# The equal-width assumption in a two-temperature electromigration test

I have 200 Cu lines to divide between wafer-level tests at 350 °C and 400 °C, and I want the median lifetime at a use temperature of 105 °C. The split that minimises the variance of the extrapolated log median takes a simple form if the log-lifetimes have the same width at both stress temperatures. Here I drop that assumption and work out what changes.

## Premises and estimator

I write $x=1/kT$, with $k$ the Boltzmann constant and $T$ the absolute temperature of the line. The subscripts lo and hi refer to temperature and u to use, so $x_u>x_\mathrm{lo}>x_\mathrm{hi}$. For a lifetime $t$ I set $y=\ln(t/t_0)$, where $t_0$ is a fixed unit of time. I keep three premises throughout.

- At each temperature $y$ is normal, with mean $\mu(x)$ and standard deviation $s(x)$, which I call the width. The mean $\mu$ is then also the log median.
- The current density is the same in both tests and in use, and $\mu(x)$ is linear from $x_\mathrm{hi}$ to $x_u$.
- The lines fail independently, each is run to failure, and the temperatures are known.

I estimate $\mu(x_u)$ by a linear combination of the two sample means of $y$. To be unbiased for any intercept and slope, the weights must sum to 1 and must return $x_u$ when applied to $x_\mathrm{lo}$ and $x_\mathrm{hi}$. With $\Delta=x_\mathrm{lo}-x_\mathrm{hi}$, these two conditions give

$$\hat\mu_u=a\,\bar y_\mathrm{lo}-b\,\bar y_\mathrm{hi},\qquad a=\frac{x_u-x_\mathrm{hi}}{\Delta},\qquad b=\frac{x_u-x_\mathrm{lo}}{\Delta}.$$

Since $a-b=1$, one number describes the extrapolation, the lever $L=a+b>1$. In terms of it, $a=(L+1)/2$ and $b=(L-1)/2$. The widths have played no part so far, so the estimator stays unbiased when they differ.

## Where equal widths enter

Of the $N$ lines I put $N_\mathrm{lo}=pN$ at the lower temperature and $N_\mathrm{hi}=(1-p)N$ at the higher, treating $p$ as continuous. I abbreviate $\alpha=a\,s_\mathrm{lo}$ and $\beta=b\,s_\mathrm{hi}$. The two sample means are independent, so the variance of $\hat\mu_u$ is

$$V(p)=\frac1N\left[\frac{\alpha^2}{p}+\frac{\beta^2}{1-p}\right]=\frac1N\left[(\alpha+\beta)^2+\frac{[\alpha(1-p)-\beta p]^2}{p(1-p)}\right].$$

The last term is non-negative and vanishes at $p_*=\alpha/(\alpha+\beta)$. The optimum is therefore

$$\frac{N_\mathrm{lo}}{N_\mathrm{hi}}=\frac{a\,s_\mathrm{lo}}{b\,s_\mathrm{hi}},\qquad V_*=\frac{(a\,s_\mathrm{lo}+b\,s_\mathrm{hi})^2}{N}.\tag{1}$$

The assumption enters at the next step. If $s_\mathrm{lo}=s_\mathrm{hi}=s$, the width cancels from the ratio and factors out of the variance. The best fraction becomes $p_0=a/L$, with

$$\frac{N_\mathrm{lo}}{N_\mathrm{hi}}=\frac{x_u-x_\mathrm{hi}}{x_u-x_\mathrm{lo}},\qquad V_\mathrm{eq}=\frac{s^2L^2}{N}=\frac{s^2}{N}\left[\frac{2x_u-x_\mathrm{lo}-x_\mathrm{hi}}{x_\mathrm{lo}-x_\mathrm{hi}}\right]^2.\tag{2}$$

## Dropping it

I describe the two widths by their arithmetic mean $\bar s$ and an asymmetry $\varepsilon$, with $|\varepsilon|<1$:

$$s_\mathrm{lo}=\bar s\,(1+\varepsilon),\qquad s_\mathrm{hi}=\bar s\,(1-\varepsilon).$$

Then $\alpha+\beta=\bar s\,[(a+b)+\varepsilon(a-b)]=\bar s\,(L+\varepsilon)$. The best ratio in (1) becomes

$$\frac{N_\mathrm{lo}}{N_\mathrm{hi}}=\frac ab\,\frac{1+\varepsilon}{1-\varepsilon}=\frac ab\left[1+2\varepsilon+O(\varepsilon^2)\right],\tag{3}$$

and the best fraction $p_*=a(1+\varepsilon)/(L+\varepsilon)$ moves by

$$p_*-p_0=\frac{\varepsilon\,(L^2-1)}{2L\,(L+\varepsilon)}=\frac{\varepsilon}{2}\left(1-\frac1{L^2}\right)+O(\varepsilon^2).\tag{4}$$

Lines move toward the temperature with the wider distribution, at first order in $\varepsilon$.

For the least variance I compare with (2) evaluated at $s=\bar s$:

$$\frac{V_*}{V_\mathrm{eq}}=\left(1+\frac{\varepsilon}{L}\right)^2=1+\frac{2\varepsilon}{L}+O(\varepsilon^2).\tag{5}$$

The factor $1/L$ appears because one width rises as much as the other falls, and their weights differ by 1 while summing to $L$. This cancellation depends on using the mean width as the reference. If I put $s_\mathrm{hi}$ into (2) instead, the ratio gains a factor $(1-\varepsilon)^{-2}$ and its first correction is $2\varepsilon(1+1/L)$.

Next I find the cost of keeping the split $p_0$ although the widths differ. Substituting $p_0=a/L$ and $1-p_0=b/L$ into $V(p)$ gives

$$V(p_0)=\frac{\bar s^2L}{N}\left[a(1+\varepsilon)^2+b(1-\varepsilon)^2\right]=\frac{\bar s^2}{N}\left[L^2+2L\varepsilon+L^2\varepsilon^2\right].$$

Subtracting $V_*=\bar s^2(L+\varepsilon)^2/N$ removes the linear term and leaves

$$\frac{V(p_0)-V_*}{V_*}=\frac{(L^2-1)\,\varepsilon^2}{(L+\varepsilon)^2}=\left(1-\frac1{L^2}\right)\varepsilon^2+O(\varepsilon^3).\tag{6}$$

A first-order error in the split thus costs variance at second order.

## A model for the asymmetry

To give $\varepsilon$ a size, I let each line have its own log prefactor $A$ and activation energy $E$, so that $y=A+Ex$. I assume that $A$ and $E$ are independent and normal across the population, with standard deviations $\sigma_A$ and $\sigma_E$. Then $y$ is normal and its mean is linear in $x$, as my premises require, while

$$s(x)^2=\sigma_A^2+\sigma_E^2x^2.\tag{7}$$

By definition $s_\mathrm{lo}^2-s_\mathrm{hi}^2=4\bar s^2\varepsilon$. By (7) the same difference equals $2\sigma_E^2x_m\Delta$, where $x_m=(x_\mathrm{lo}+x_\mathrm{hi})/2$. Equating the two gives

$$\varepsilon=\left(\frac{\sigma_Ex_m}{\bar s}\right)^2\varepsilon_\mathrm{max},\qquad \varepsilon_\mathrm{max}=\frac{\Delta}{2x_m}=\frac{T_\mathrm{hi}-T_\mathrm{lo}}{T_\mathrm{hi}+T_\mathrm{lo}}.\tag{8}$$

Equation (7) implies $s(x)\ge\sigma_Ex$ at each temperature, hence $\bar s\ge\sigma_Ex_m$ and $0\le\varepsilon\le\varepsilon_\mathrm{max}$. The upper limit is reached at $\sigma_A=0$. Within this model the two stress temperatures therefore bound the asymmetry, whatever the two scatter parameters are.

## Size in the Cu test

My temperatures give $x_\mathrm{hi}$ = 17.24, $x_\mathrm{lo}$ = 18.62 and $x_u$ = 30.69, all in eV$^{-1}$. The lever is $L$ = 18.45, the equal-width ratio (2) is 1.115, and $\varepsilon_\mathrm{max}$ = 0.0386.

For the scatter I take the assumed values $\sigma_A$ = 0.3 and $\sigma_E$ = 0.015 eV, so the figures that depend on them belong to a model population of lines. They give $s_\mathrm{lo}$ = 0.410, $s_\mathrm{hi}$ = 0.396, $\bar s$ = 0.403 and $\varepsilon$ = 0.0172.

Each of the corrections (3) to (6) increases with $\varepsilon$ for $0\le\varepsilon<1$, so the last column of the table is its upper bound within the model.

| Correction | Leading term | Full expression | Full expression at $\varepsilon_\mathrm{max}$ |
|---|---|---|---|
| Rise of the best $N_\mathrm{lo}/N_\mathrm{hi}$, from (3) | 3.44 % | 3.50 % | 8.02 % |
| Lines moved to the lower temperature, from (4) | 1.71 | 1.71 | 3.84 |
| Rise of the least variance, from (5) | 0.186 % | 0.186 % | 0.419 % |
| Cost of keeping $p_0$, from (6) | 0.0294 % | 0.0294 % | 0.148 % |

In whole lines, the best number at 350 °C goes from 105 to 107 out of 200. The standard error of the extrapolated log median is 0.5256 according to (2). With the unequal widths it is 0.5261 at the corrected split and 0.5262 at the old one. Had I put the width of the hotter test into (2), the true least variance would exceed my prediction by 3.72 %.

For the median, then, I can keep the split (2) and lose at most 0.15 % in variance for any population that obeys (7).

The step from the shifted ratio (3) to the cost (6) explains this small loss, as I show by plotting both, together with the rise (5) of the least variance, at fixed $L$ = 18.45 for asymmetries up to $\varepsilon_\mathrm{max}$ = 0.0386. On the logarithmic axes the rises of the best ratio and of the least variance both have slope close to 1, but the second is smaller by a factor of about $L$. The cost of keeping $p_0$ has slope close to 2 and remains the smallest of the three up to the bound.

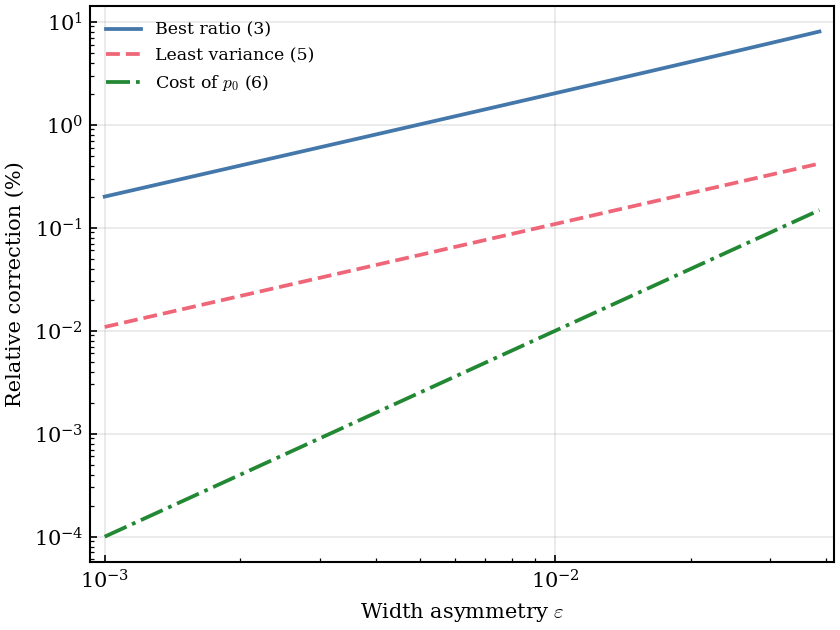

## The same assumption carried to the use temperature

An early-failure time needs the width at $x_u$ as well as the median. With $\Phi$ the standard normal distribution function, the time $t_P$ by which a fraction $P$ has failed obeys

$$\ln(t_P/t_0)=\mu(x_u)-z\,s(x_u),\qquad \Phi(-z)=P.$$

For $P$ = 0.001 I have $z$ = 3.09, and (7) gives $s(x_u)$ = 0.549. If I use $\bar s$ in place of $s(x_u)$, then even with the true median I overestimate $\ln(t_P/t_0)$ by $z\,[s(x_u)-\bar s]$ = 0.453, which is a factor of 1.57 in time. The fraction that has failed by that overestimated time is $\Phi[-z\bar s/s(x_u)]$ = 0.012.

This offset is independent of $N$, whereas the standard error $\sqrt{V_*}$ falls as $N^{-1/2}$. The two are equal at $N$ of about 270. For larger samples of this model population, the error from carrying the stress width to the use temperature exceeds the standard error of the optimally extrapolated log median.